## Appendix: A truncated Ruedenberg expansion mistaken for an identity

Take real orbitals, orthonormal on each centre, with $\phi_m$ on atom A, $\phi_n$ on atom B and overlaps $S_{mn}$. Expanding each orbital in a complete set on the other centre and averaging gives Ruedenberg's identity

$$\phi_m\phi_n=\tfrac12\Big[\sum_{l\in A}S_{ln}\phi_m\phi_l+\sum_{s\in B}S_{ms}\phi_s\phi_n\Big].\tag{1}$$

Model a Ti–O pair in rutile by Slater-type 3d and 2p shells of common exponent $\zeta$, with Ti (A) at the origin and O (B) at $z=R$. The $\pi$ pair is

$$\phi_m=\sqrt{\frac{2\zeta^7}{3\pi}}\,xz\,e^{-\zeta r_A},\qquad \phi_n=\sqrt{\frac{\zeta^5}{\pi}}\,x\,e^{-\zeta r_B},$$

with $r_A,r_B$ the distances from the nuclei. We seek the centroid $\bar z=S^{-1}\int z\,\phi_m\phi_n\,dV$, where $S=S_{mn}$.

### Wrong attempt

1. Restrict (1) to the 3d and 2p shells and keep the equality.
2. Axial symmetry removes all terms except $l=m$ and $s=n$, leaving Mulliken's form
$$\phi_m\phi_n=\tfrac S2(\phi_m^2+\phi_n^2).\qquad\text{(wrong)}\tag{2}$$
3. Each squared orbital is centrosymmetric about its nucleus, so $\bar z=R/2$ (**wrong**).

### Symptom

Both sides of (2) integrate to $S$, so a charge check passes. But the left side contains the factor $x^2z$ and changes sign at $z=0$, whereas the right side keeps one sign.

### Faulty line

Step 1 discards the completeness on which (1) rests. Reproducing $\phi_n$ requires Parseval's relation $\sum_l S_{ln}^2=1$; the 3d shell supplies $S^2<1$.

### Mended derivation

Let $P_A,P_B$ project onto the retained shells, and let $Q_{A,B}=1-P_{A,B}$. Then

$$\phi_m\phi_n=\tfrac12[\phi_mP_A\phi_n+\phi_nP_B\phi_m]+\Delta,\qquad \Delta=\tfrac12[\phi_mQ_A\phi_n+\phi_nQ_B\phi_m].$$

Orthogonal mixing of the retained orbitals on one centre leaves the projectors unchanged, so the truncated form is invariant to rotation and hybridisation. The remainder $\Delta$ integrates to zero because $Q_A\phi_m=Q_B\phi_n=0$.

To obtain its first moment, put $\xi=(r_A+r_B)/R$, $\eta=(r_A-r_B)/R$ and $p=\zeta R$, so that $z=\tfrac R2(1+\xi\eta)$. Define

$$I_k=\int_1^\infty\!d\xi\int_{-1}^{1}\!d\eta\,(\xi\eta)^k(\xi^2-1)(1-\eta^2)(\xi^2-\eta^2)e^{-p\xi}.$$

Since $I_1=0$ by parity,

$$S=\sqrt{\tfrac23}\Big(\frac p2\Big)^6I_0=\sqrt{\tfrac23}\,\frac{p\,e^{-p}}{30}(p^3+6p^2+15p+15),$$

$$\bar z=\frac R2(1+\kappa),\qquad \kappa=\frac{I_2}{I_0}=\frac{p^5+12p^4+75p^3+285p^2+630p+630}{7p^2(p^3+6p^2+15p+15)}.$$

Thus $\int z\Delta\,dV=S\kappa R/2$. As $p\to\infty$, $S\to0$ but $\kappa\to1/7$: small overlap does not remove the centroid error.

The pair's Löwdin orbitals are $\phi_m'=c_+\phi_m+c_-\phi_n$ and $\phi_n'=c_-\phi_m+c_+\phi_n$, with $c_\pm=\tfrac12[(1+S)^{-1/2}\pm(1-S)^{-1/2}]$. Multiplication gives

$$\phi_m'\phi_n'=\frac{\Delta}{1-S^2},\qquad z'_{mn}\equiv\int z\,\phi_m'\phi_n'\,dV=\frac{S\kappa R}{2(1-S^2)}.$$

Diatomic differential overlap therefore vanishes when $\Delta$ is dropped; with $\Delta$ kept, its dipole is of first order in $S$.

### Size of the error

Take the compiled lattice constant $a=$ 4.59308 Å (Burdett 1987), oxygen at fractional position $(u,u,0)$ with an assumed $u=$ 0.3, and an assumed $\zeta=$ 2 bohr$^{-1}$. The model then has $R=\sqrt2\,ua=$ 1.95 Å and $S=$ 0.108.

| Quantity | Truncation taken as an identity (wrong) | Mended |
|---|---|---|
| Parseval sum over the 3d shell | 1 | 0.0116 |
| $\bar z$ (Å) | 0.974 | 1.30 |
| $z'_{mn}$ (Å) | 0 | 0.0355 |

Truncation displaces the model's overlap charge towards Ti by $\kappa R/2=$ 0.325 Å, or 17% of the bond length.

The overlap $S$ dies away rapidly as $p=\zeta R$ grows, while the relative centroid error $\kappa$, which the truncation sets to zero, falls only slowly towards $1/7$. Both curves depend on $p$ alone; the vertical line marks the Ti–O model, with $p=$ 7.36 and $\kappa=$ 0.333.

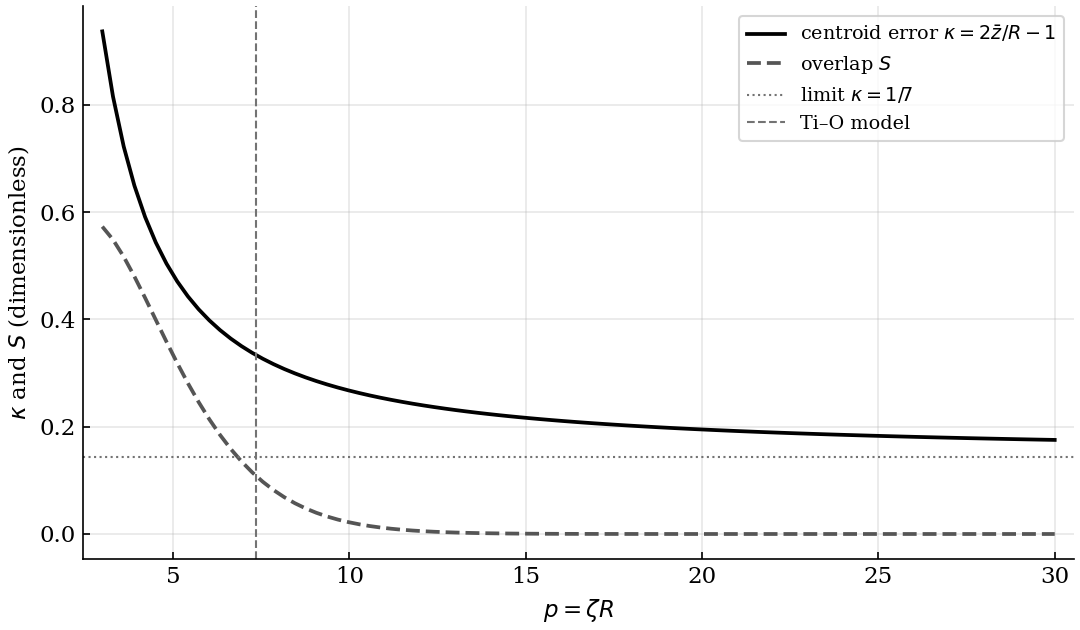

